Spreading time of a dense track: marginal comments on the constant diffusivity

The result under comment. An ion track along the z axis leaves N electron-hole pairs per length, with initial density proportional to exp(−r²/b²). If the pairs spread with the constant ambipolar diffusivity Da = 2DnDp/(Dn + Dp), the density on the axis is N/(π(b² + 4Da t)). It falls to the donor density Nd at

t₀ = (N/(πNd) − b²)/(4Da), provided that N/(πb²) > Nd.

Conventions and premises. δ is the excess density of pairs, so that n = Nd + δ and p = δ, with equilibrium holes set to zero and all donors ionised. "Falls to Nd" means δ = Nd on the axis. The material is uniform, nothing depends on z, transport is isotropic across the track, the plasma is neutral, no field is applied, and pairs do not recombine. Dn and Dp are constants that obey the Einstein relation D = μkT/q. These premises stay in force below. The one examined is that Da is constant.

Comment 1, at "Da": where the assumption enters
Neutrality and symmetry about the axis make the radial electric current vanish, so electrons and holes have equal radial fluxes:

μp p E − Dp ∂δ/∂r = −μn n E − Dn ∂δ/∂r.

Solving for E and inserting it in either side gives the flux −D(δ) ∂δ/∂r, with

D(δ) = (n + p)DnDp/(nDn + pDp).

Define η = (Dn − Dp)/(Dn + Dp). With n − p = Nd and n + p = Nd + 2δ this becomes

D(δ) = Da/(1 + ηNd/(Nd + 2δ)).

The constant Da is the limit δ ≫ Nd. The formula for t₀ uses it down to δ = Nd, where D = Da/(1 + η/3). Far from the axis δ tends to zero and D tends to Dp. The assumption therefore fails at the end point and in the outer part of the track, unless Dn = Dp.

Comment 2, at "Gaussian": what replaces the linear equation
The pairs obey ∂δ/∂t = ∇·(D(δ)∇δ). Hold Da fixed and expand in η. To first order,

D = Da[1 − ηNd/(Nd + 2δ)].

An expansion in Nd/δ would break down in the outer part of the track, where δ tends to zero. The factor Nd/(Nd + 2δ) lies between 0 and 1 at every radius.

Write δ = δ₀ + δ₁, where δ₀ is the Gaussian solution and δ₁ is of order η. Since Nd∇δ₀/(Nd + 2δ₀) = (Nd/2)∇L with L = ln(1 + 2δ₀/Nd),

∂δ₁/∂t = Da∇²δ₁ − (ηDaNd/2)∇²L, with δ₁ = 0 at t = 0.

Comment 3, at "axial density": solving for the correction
Let s = b² + 4Da t be the squared radius at time t, and W = N/(πNd) its value at t₀. A unit source placed at radius r at time t contributes to the axis at t₀ the density

G = exp(−r²/(W − s))/(π(W − s)).

Adding up all sources gives

δ₁(0, t₀) = −(ηDaNd/2) ∫dt ∫G ∇²L dA, with t from 0 to t₀.

Now set x = s/W and y = r²/s. Then δ₀/Nd = e^(−y)/x, and −dL/dy = g with g = 2e^(−y)/(x + 2e^(−y)). The Laplacian is ∇²L = −(4/s) d(yg)/dy. One integration by parts, whose boundary terms vanish, turns the space integral into

−[4x/(W(1 − x)²)] ∫ y g exp(−xy/(1 − x)) dy, with y from 0 to ∞.

Substitute y = (1 − x)v and use Da dt = W dx/4. The result is

δ₁(0, t₀) = ηNd K(x₀), with x₀ = b²/W = πb²Nd/N,

K(x₀) = ∫dx ∫dv x v e^(−v)/(x + 2e^(−(1 − x)v)),

where x runs from x₀ to 1 and v from 0 to ∞. The integrand is positive, so K is positive. For a point-like start, x₀ = 0, the integral is a pure number: K(0) = 0.356.

Comment 4, at "falls to doping": from density to time
At t₀ the uncorrected axial density falls at the rate 4πDaNd²/N. The extra density ηNdK must be removed at this rate, which to first order in η delays the crossing by

Δt = ηK N/(4πDaNd), or Δt/t₀ = ηK/(1 − x₀).

For Dn > Dp in n-type material the delay is positive: the outer pairs diffuse more slowly than Da says and hold back the decay on the axis. In p-type material with acceptor density Na, n − p = −Na. The term with η in D(δ) then changes sign, and so does the first-order shift: the axis reaches δ = Na earlier.

Comment 5, at the numbers: a krypton track in a SiC drift layer
The model layer is n-type 4H-SiC with Nd = 10¹⁶ cm⁻³. The krypton ion has an assumed energy loss of 10000 eV/nm, all of it spent on pairs at an assumed cost of 3 band gaps each. With the compiled gap of 3.26 eV (Deguchi 2016) this gives N = 1.02 × 10¹⁰ cm⁻¹. The assumed initial radius is b = 50 nm, and the assumed diffusivities are Dn = 20 cm²/s and Dp = 3 cm²/s. The results belong to this model.

Quantity | Value
Initial axial density N/(πb²) | 1.30 × 10²⁰ cm⁻³
Ambipolar diffusivity Da | 5.22 cm²/s
Asymmetry η | 0.739
Starting value x₀ | 7.68 × 10⁻⁵
Final radius √W | 5.70 µm
Uncorrected time t₀ | 15.6 ns
Integral K(x₀) | 0.356
First-order delay Δt | 4.11 ns
Relative delay Δt/t₀ | 26.3 %
Time to first order, t₀ + Δt | 19.7 ns

The delay is thus more than a tenth of t₀. The last line is a first-order value: terms from η² onward are left out, and here η² = 0.546. It is not a full solution of the nonlinear equation.

The plot below compares D(δ) with its first-order form and the constant Da, at fixed Dn = 20 cm²/s and Dp = 3 cm²/s. Both curves approach Da at high density, but at δ = Nd the full diffusivity has fallen to 4.19 cm²/s and the first-order form to 3.93 cm²/s. At lower densities they separate further: the full curve levels off towards Dp, the first-order one towards 1.36 cm²/s.

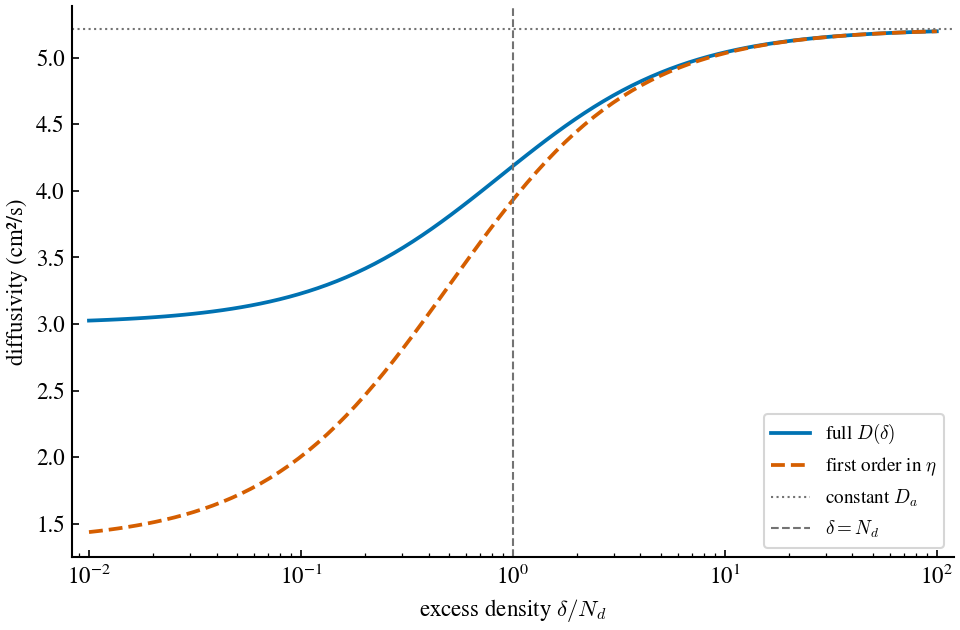

Comment 6, at "b²": what the initial radius does to the correction
The part of the integral between x = 0 and x = x₀, which a finite initial radius removes, is a fraction 2.4 × 10⁻⁷ of K(0). In this model the density correction is therefore built up after the initial profile has been forgotten. The reason is visible in the integrand, which vanishes as x → 0 at fixed v: while the axial density is far above Nd, few pairs sit where the donors matter. The correction comes from the later spreading, when the density across the track approaches the doping.

Comment 7: a check by a special case
For Dn = Dp the asymmetry η is zero, D(δ) equals Da at every density, and both δ₁ and Δt vanish. Under the stated premises the formula for t₀ then holds down to δ = Nd without correction. What the constant Da leaves out is therefore the joint effect of doping and unequal diffusivities.